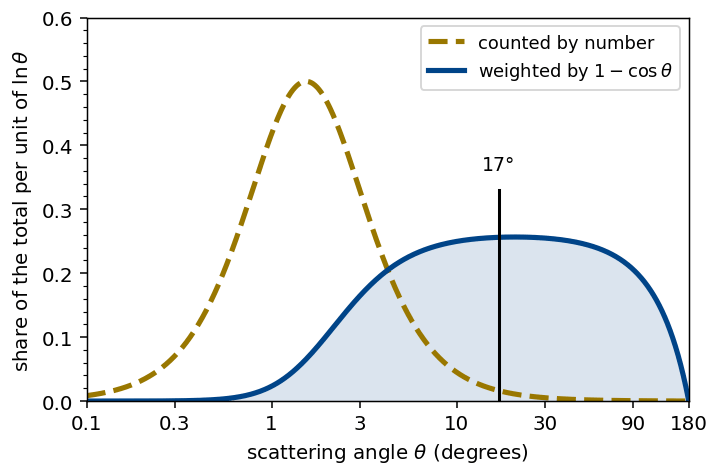

**Data.** The curves describe single elastic collisions of 100 keV electrons in a model solid of independent atoms with $Z=14$. Each atom is a nuclear charge with exponential screening, treated in the first Born approximation without spin. Both curves enclose unit area over $\ln\theta$. The vertical line halves the blue area. Neglect energy loss.

**Problem.** Using the figure alone, find

(a) the mean number $M$ of collisions after which the beam's average forward component, $\langle\cos\Theta\rangle$, has fallen to $1/e$, where $\Theta$ is the angle from the initial direction;

(b) how many of these collisions deflect by more than 17°, and what they do to the beam.

**Solution (a).** Each collision multiplies the average forward component by the mean of $\cos\theta$. For a Poisson-distributed number of collisions with mean $M$, this gives

$$\langle\cos\Theta\rangle=e^{-M\,\langle 1-\cos\theta\rangle},$$

so we need $M=1/\langle1-\cos\theta\rangle$, with the average taken over collisions.

No integration is required. Weighting the dashed curve by $1-\cos\theta$ and restoring unit area means dividing by that same average:

$$\text{blue}=\text{dashed}\times\frac{1-\cos\theta}{\langle1-\cos\theta\rangle}.$$

Where the curves cross, the fraction equals one. The crossing therefore marks the angle $\theta_\times$ at which a single collision costs exactly the average amount of forward direction. Read $\theta_\times$ from the logarithmic axis, between the labels 3 and 10, and insert it:

$$M=\frac{1}{1-\cos\theta_\times}\approx 370.$$

An error of 0.1° in the reading shifts this by about 5 percent.

**Solution (b).** We need the dashed area to the right of the black line. The curve is low there, so start at 10°, where its height is about 0.045. Well beyond the peak, screening no longer matters and the number per unit of $\ln\theta$ falls nearly as $\theta^{-2}$. At 17° the height is then

$$0.045\times(10/17)^2\approx0.016.$$

The area under a $\theta^{-2}$ tail, measured in $\ln\theta$, is half its starting height, here 0.008. The expected number of wide collisions is

$$370\times0.008\approx3.$$

Since the line halves the blue area, these three supply half of the exponent in (a). Acting alone, they would reduce $\langle\cos\Theta\rangle$ to $e^{-1/2}\approx0.61$. The other 367 or so, acting alone, would do the same.

**Consequence.** Three is only a mean. The Poisson probability of no wide collision at all is $e^{-3}\approx0.05$. After some 370 collisions, about one electron in twenty has still never been deflected by more than 17° in a single event.